Suppose the density of localized levels below a band edge falls as $e^{-x/w}$, and an idealized experiment records every level, independently, in a window $0<x<L$. The depth $x$ is counted from the window's upper edge. We want the tail width $w$.

**The window sets the scale.** Averaging $x$ over the truncated exponential gives

$$m=w-\frac{L}{e^{L/w}-1}.$$

If $L\gg w$, the second term vanishes and the mean depth is the width. If $L\ll w$, the density is nearly flat across the window and $m\to L/2$, whatever the width. Each curve in panel (a) runs between these regimes.

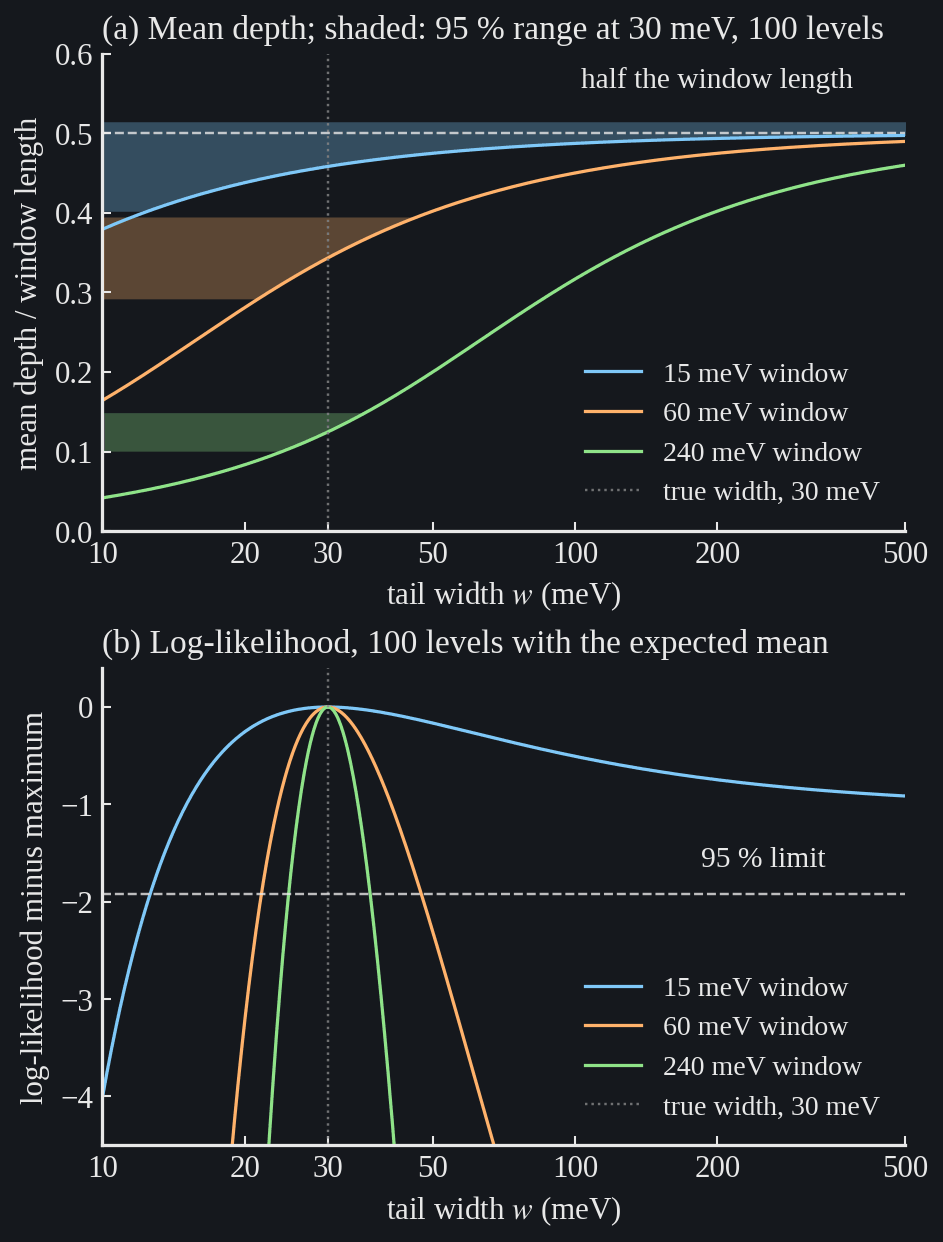

On the dotted line, multiply each curve's height by its window length. Only the green curve returns the tail width directly; the others need the formula.

**The fit inverts the curve.** Enter panel (a) at the measured mean divided by $L$, go across to the curve for that window, and read $w$ below. This is also the maximum-likelihood answer, because the depths enter the likelihood only through their mean.

**Scatter becomes an interval.** With 100 levels, the sample mean varies over the shaded range. Follow the upper edge of each band to the right. The orange and green edges end on their curves, at finite widths. The blue edge lies above 0.5, a height its curve never reaches, so some lists from this 30 meV tail have no finite best-fit width.

**Why the blue likelihood levels off.** Panel (b) uses lists whose mean equals its expected value, so all three peaks sit at 30 meV by construction. Their shapes are simplest in the steepness $\beta=1/w$. There the log-likelihood has curvature $-NV$, where $N$ is the number of levels and $V$ the variance of $x$, so near its peak it is roughly a parabola. You can test this on the orange curve: take the two widths where it crosses the dashed line, and their reciprocals lie almost equally far from $1/30$ meV$^{-1}$. The longer upper arm in $w$ comes mostly from taking the reciprocal.

In $\beta$, an infinite width is only a finite step from the peak, at $\beta=0$. For a short window $V\approx L^2/12$, so the total drop on the way there is

$$\frac{NV}{2w^2}\approx\frac{N}{24}\left(\frac{L}{w}\right)^2=\frac{100}{24}\times\frac14\approx1.04.$$

This is the floor that the blue curve approaches on the right. It lies above the 95 % limit, at $-1.92$, so these data set a lower bound on the width but no upper one.

**What the two settings do.** The drop grows as $NL^2$. In the 15 meV window, a list with the expected mean gains an upper bound at about $100\times1.92/1.04\approx185$ levels. Because real means scatter, only about half of such lists would have one; a dependable bound takes more levels. At fixed $N$, doubling a short window does as much as quadrupling $N$, provided the tail stays exponential over the added range. In the same sample, the longer window also records more levels. Once it holds nearly the whole tail, $V\to w^2$ and further length gains little; from there, precision must come from more levels.